**Q: Which Landau parameters do phonons change when the coupling is forward-peaked?**

I have a lightly doped polar oxide such as SrTiO₃ in mind. Phonons raise the quasiparticle mass by 1+λ. I would like to see in the smallest possible model how they enter the Landau parameters A_l (charge) and B_l (spin), why m*/(1+B₀) does not notice them, and why m*/m is no longer 1+A₁.

**A:**

Two Fermi patches are enough. The result is

(1+λ)/(1+A_l) = 1/(1+A_l^ee) + λ − λ_l,

and the same with B for A. The label "ee" means electron–electron interaction alone, and λ_l are the Legendre moments of the phonon coupling, with λ₀ = λ.

**The model**

Take T = 0 and two opposite patches, right and left, each with spin up and down. Near each patch ξ = ħv(k − k_F), with k counted outward and v the velocity without phonons. The band runs from −D to D, with D/Ω → ∞, where Ω is the energy of a single dispersionless phonon. Each patch has N states per energy and spin.

Electrons interact through a mean field linear in the patch occupations. Phonons enter through the one-phonon exchange self-energy, without vertex corrections. The macroscopic electric field of the direct term counts as an external field and is not part of A₀.

Phonon exchange keeps the spin. Its strength is λ_f within a patch and λ_b between patches, each equal to 2Ng²/Ω with its own coupling g. Since P_l(±1) = (±1)^l,

λ₀ = λ_f + λ_b = λ,  λ₁ = λ_f − λ_b.

**Step 1: the self-energy**

Fill each patch i up to its own energy u_i, with |u_i − u_j| < Ω. No electron can then emit a phonon by changing patch, so the state is stationary. The exchange integral over filled and empty states gives

Σ_i(ε) = Σ_j λ_ij S(ε − u_j),  S(x) = (Ω/2) ln[(Ω − x)/(Ω + x)],

where the sum over j runs over patches of the same spin. For small x, S = −x. Two things follow:

• At fixed filling dε/dξ = 1/(1+λ). So m* = (1+λ)m_ee, N* = (1+λ)N, and the quasiparticle weight is Z = 1/(1+λ).

• At the Fermi level of patch i, to first order, Σ_i(u_i) = −λu_i + Σ_j λ_ij u_j. In channel l this is −(λ − λ_l)u_l.

**Step 2: two different displacements**

Let p be the displacement of the Fermi jump, measured in ξ. Let n be the number of electrons added to the patch, divided by N. With E the electron–electron mean field, the jump sits where

u = p + E + Σ(u), so p = u − E − Σ(u).

For n, integrate the momentum distribution over ξ. On the line ε = u + iν write the inverse Green function as iX + b − ξ, with b = u − E − Re Σ. Then, for |b| ≪ D,

n = (1/π) ∫ dν D b/(D² + X²).

The weight spreads over |ν| ~ D, while Re Σ dies out beyond |ν| ~ Ω. In the limit D/Ω → ∞ this leaves n = u − E. So p and n differ by Σ(u), and the tails of the momentum distribution hold the difference.

The mean field responds to n. In a charge channel E_l = A_l^ee n_l, hence n_l = u_l/(1+A_l^ee), and

p_l = [1/(1+A_l^ee) + λ − λ_l] u_l.

**Step 3: read off the Landau parameter**

In Landau's description the energy at the displaced Fermi surface is dispersion plus interaction:

u_l = (1 + A_l) p_l/(1+λ).

Comparing the two lines gives the stated result. Spin channels follow with B for A, because the phonon matrix is diagonal in spin and has the same λ_l there.

In terms of amplitudes, let a_l = A_l/(1+A_l) = N*Z²Γ_l, where Γ_l is the forward amplitude before the factors Z. Then

NΓ_l = (1+λ)a_l = a_l^ee + λ_l.

This is the sense in which phonon exchange adds to the forward scattering amplitude, equally for charge and spin.

The two-patch model is also solvable at finite displacement. For u_right = −u_left = u, with 2|u| < Ω, the odd charge channel has

p = u/(1+A₁^ee) + λ_b (Ω/2) ln[(Ω + 2u)/(Ω − 2u)].

Its slope at u = 0 is 1/(1+A₁^ee) + 2λ_b, and 2λ_b is λ − λ₁.

**Numbers for a forward-peaked coupling**

All parameters here are assumed, so the numbers belong to a model polar oxide and not to SrTiO₃ itself. Let g² ∝ 1/(q² + κ²), with assumed κ/k_F = 0.5 and assumed λ = 0.8. Forward exchange has q = 0 and backward exchange q = 2k_F, so

λ_b/λ_f = κ²/(κ² + 4k_F²) = 0.0588,  λ₁ = 0.711.

The electron–electron values in the second column are assumed too:

Parameter | ee alone | with phonons
A₀ | −0.2 | 0.440
B₀ | −0.25 | 0.350
A₁ | 0.1 | 0.804
B₁ | −0.05 | 0.577

**Why m*/(1+B₀) stays put**

For l = 0 the term λ − λ₀ vanishes, so (1+λ)/(1+B₀) = 1/(1+B₀^ee). Multiply by m_ee:

m*/(1+B₀) = m_ee/(1+B₀^ee).

Here both sides equal 1.47 m. The reason is visible in Step 1: if both patches of one spin are filled to the same u, the phonon self-energy at that level is zero. A Zeeman energy does just this, so the spin response at fixed k_F contains no λ. The mass and B₀ both change, and the changes cancel.

**Why m*/m is not 1+A₁**

Let m be the band mass, and let the electrons without phonons obey Landau's relation for a Galilean-invariant liquid, m_ee/m = 1 + A₁^ee. With phonons, m*/m = (1+λ)(1+A₁^ee), and therefore

(m*/m)/(1+A₁) = 1 + (1+A₁^ee)(λ − λ₁).

In the model m*/m = 1.98 while 1+A₁ = 1.80, a ratio of 1.10. The excess comes from λ_b, the exchange that reverses an electron's direction. If κ → 0 at fixed λ, then λ_b → 0 and the two sides agree again, although the mass is still enhanced by 1+λ.

The curve for (m*/m)/(1+B₀) stays flat as λ grows, while m*/m and 1+A₁ start together and then separate. All three are plotted for the two-patch model, with κ/k_F = 0.5 and the electron–electron parameters of the table held fixed.

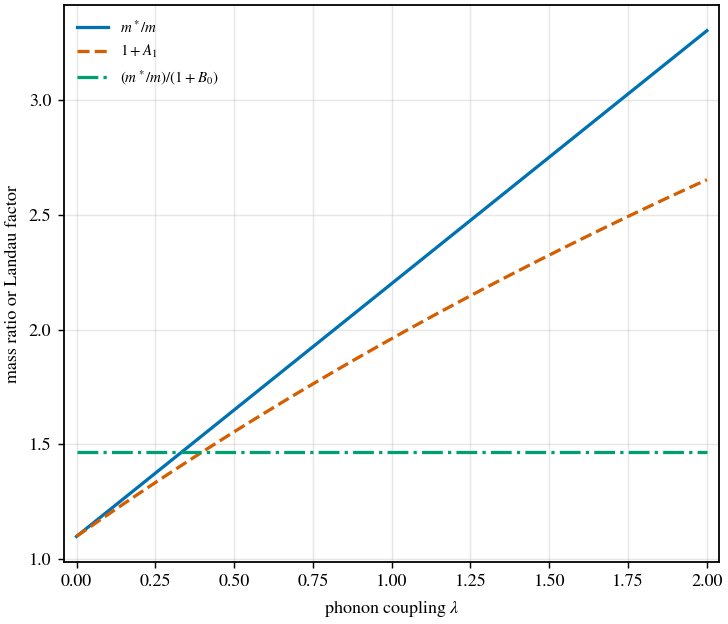

**Comparison with a full Fermi sphere**

Steps 1 to 3 did not need the number of patches. On a sphere the sum over patches becomes an average over directions, and with x = cos θ

λ_l = ½ ∫ λ(x) P_l(x) dx, from −1 to 1.

A_l is then the same average of the dimensionless Landau function, that is F_l/(2l+1) if the function is expanded as Σ F_l P_l. The formula is unchanged; the moments are not. For the same g², with q² = 2k_F²(1 − x) and Y = 1 + κ²/(2k_F²),

λ₁/λ = Y − 2/ln[(Y + 1)/(Y − 1)] = 0.419,

against 0.889 for two patches. With the same λ and A₁^ee, the sphere has A₁ = 0.310 and (m*/m)/(1+A₁) = 1.51. Intermediate angles, which two patches lack, make λ − λ₁ larger here. The l = 0 results for A₀ and B₀ are the same in both geometries, since λ₀ = λ in each.